# Solution key: interstitial flux through a band of dislocation loops

## Problem

A deep implant in silicon sends a steady flux $J_0$ of self-interstitials towards the surface. A boron marker lies between the surface and a band of end-of-range loops. Find the fraction $T$ of the flux that passes the band.

Use this model:

- Depth $z$ is measured from the surface, and flux towards the surface counts as positive. The diffusivity $D$ is uniform. The marker consumes no interstitials.
- The loops are flat circles of radius $R=$ 15 nm in the plane $z=d=$ 100 nm. They form a square array of areal density $N=$ 4 × 10¹⁰ cm⁻², so their spacing is $a=N^{-1/2}=$ 50 nm.
- Interstitials are captured by diffusion to the dislocation line, which has an assumed capture radius $r_c=$ 0.5 nm. Take $r_c\ll R$ and $r_c\ll a$. Each line absorbs evenly along its length.
- Surface and lines hold the same equilibrium density $C^*$. Write $u=C-C^*$, so that $u=0$ at the surface and, averaged around the loop, at the line.

Abbreviate $L=\ln(8R/r_c)=$ 5.48.

## Attempt (WRONG: it leads to a wrong answer)

**W1.** Let $\bar u(z)$ be the average of $u$ over a plane of constant depth. Between surface and loops there is no sink, so the transmitted flux is
$$TJ_0=\frac{D\,\bar u(d)}{d}.$$

**W2.** A thin ring has the diffusion capacitance $\pi R/L$. Each loop sees $\bar u(d)$ far away and captures
$$q=4\pi D\,\frac{\pi R}{L}\,\bar u(d)=\frac{4\pi^2RD}{L}\,\bar u(d).$$

**W3.** Conservation, $J_0=TJ_0+Nq$, gives
$$T_{\text{wrong}}=\frac{1}{1+4\pi^2RNd/L}.$$

The attempt reports $T_{\text{wrong}}=$ 0.188.

## The symptom

Test whether the profile assumed in W2 has the plane average used in W1.

Around an isolated loop, $u$ is lowered by the fraction $(\pi R/L)\langle 1/r\rangle$, where the brackets average the inverse distance over the ring. Average this fraction over a disc centred on the loop whose area equals that of one cell, $\pi b^2=1/N$, so $b=$ 28.2 nm.

The order of the two averages may be exchanged. What is then needed is the mean inverse distance from a point at radius $R<b$ to the points of the disc. Polar coordinates about that point give $4E(R^2/b^2)/(\pi b)$, with
$$E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\;d\theta .$$

The mean lowering is therefore
$$f=\frac{4R}{bL}\,E\!\left(\frac{R^2}{b^2}\right).$$

Here $f=$ 0.564. The profile of W2 has a disc average of only 0.436 times $\bar u(d)$, from the loop's own depletion alone. Yet W1 uses $\bar u(d)$ as the plane average. The two lines contradict each other.

## The faulty line

**W2 is faulty.** It sets the density far from an isolated loop equal to the plane average. At fixed $R/r_c$, the mismatch $f$ vanishes as $R/b\to0$. It does not vanish when the spacing is comparable with $R$. W1 and the conservation law in W3 stand.

## Mended derivation

**1. Separate the plane average.** Write
$$u=\bar u(z)-\frac{q}{4\pi D}\,\Phi .$$
Here $\Phi$ is the sum of $\langle1/r\rangle$ over all loops, minus the field of a uniform sheet with the same total strength. By this choice $\Phi$ has zero average in every plane of constant $z$.

The surface adds an image array at distance $2d$ from the loops. The slowest lateral component of its field carries the factor $e^{-4\pi d/a}=$ 1.2 × 10⁻¹¹, and the image field is dropped.

**2. Evaluate $\Phi$ at a line.** The loop's own contribution is $L/(\pi R)$. Call the contribution of the other loops minus the sheet $-Q/a$. Then
$$\Phi=\frac{L}{\pi R}-\frac{Q}{a}.$$

**3. Find $Q$.** For two coplanar loops with centres a distance $\rho>2R$ apart, the inverse distance averaged over both rings is
$$\sum_{k=0}^{\infty}\binom{2k}{k}^{3}\frac{R^{2k}}{16^k\,\rho^{2k+1}} .$$

Sum this over the square array. The lattice sum of $|\mathbf m|^{-2\sigma}$ over nonzero integer pairs $\mathbf m$ is $4\zeta(\sigma)\beta(\sigma)$ for $\sigma>1$. For $k=0$ the sheet removes the divergence, and the remainder is the analytic continuation to $\sigma=1/2$. Thus, for $a>2R$,
$$Q=-4\sum_{k=0}^{\infty}\binom{2k}{k}^{3}\left(\frac{R^2}{16a^2}\right)^{k}\zeta\!\left(k+\tfrac12\right)\beta\!\left(k+\tfrac12\right),$$
$$\beta(\sigma)=\frac{1}{\Gamma(\sigma)}\int_0^\infty\frac{y^{2\sigma-1}}{\cosh y^2}\,dy .$$

The term $k=0$ gives 3.90. The full sum at $R/a=$ 0.300 gives $Q=$ 3.45.

**4. Impose equilibrium at the line.** Setting the average of $u$ around the loop to zero gives
$$\bar u(d)=\frac{q}{4\pi D}\left(\frac{L}{\pi R}-\frac{Q}{a}\right).$$

This replaces W2. Solved for the capture rate, it reads
$$q=\frac{4\pi^2RD}{L-\pi RQ/a}\,\bar u(d).$$

**5. Conserve flux.** Insert $\bar u(d)=TJ_0d/D$ and $Nq=(1-T)J_0$:
$$\boxed{T=\frac{1}{1+\dfrac{4\pi^2RNd}{\ln(8R/r_c)-\pi RQ/a}}}$$

The isolated-loop formula is recovered when $\pi RQ/a\ll\ln(8R/r_c)$. This is the condition that the attempt left unchecked.

The plot below shows both formulas for $T$ against the loop density $N$, with $R=$ 15 nm, $d=$ 100 nm and $r_c=$ 0.5 nm held fixed. For sparse loops the two curves nearly coincide. As the loops crowd together, the mended result falls further and further below the wrong one, and at the density of the problem the gap is already wide.

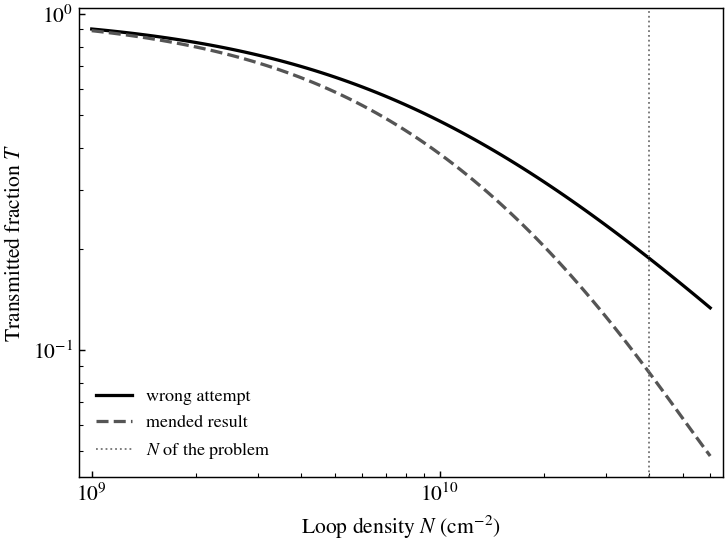

## Size of the error

In this model $\pi RQ/a=$ 3.25, to be compared with $L=$ 5.48. The subtraction removes the fraction 0.593 of the logarithm.

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Denominator of the capture term | 5.48 | 2.23 |
| Capture rate divided by transmission rate, $(1-T)/T$ | 4.32 | 10.6 |
| Transmitted fraction $T$ | 0.188 | 0.0860 |

The attempt overstates the transmitted flux by a factor of 2.19.

The same factor applies at the marker. Above the loops $\bar u(z)=TJ_0z/D$, whereas without loops it would be $J_0z/D$. The band therefore divides the plane-averaged interstitial excess at the marker by $1/T=$ 11.6, while the attempt predicts division by 5.32.

**Final answer:** $T=$ 0.0860 for the stated model.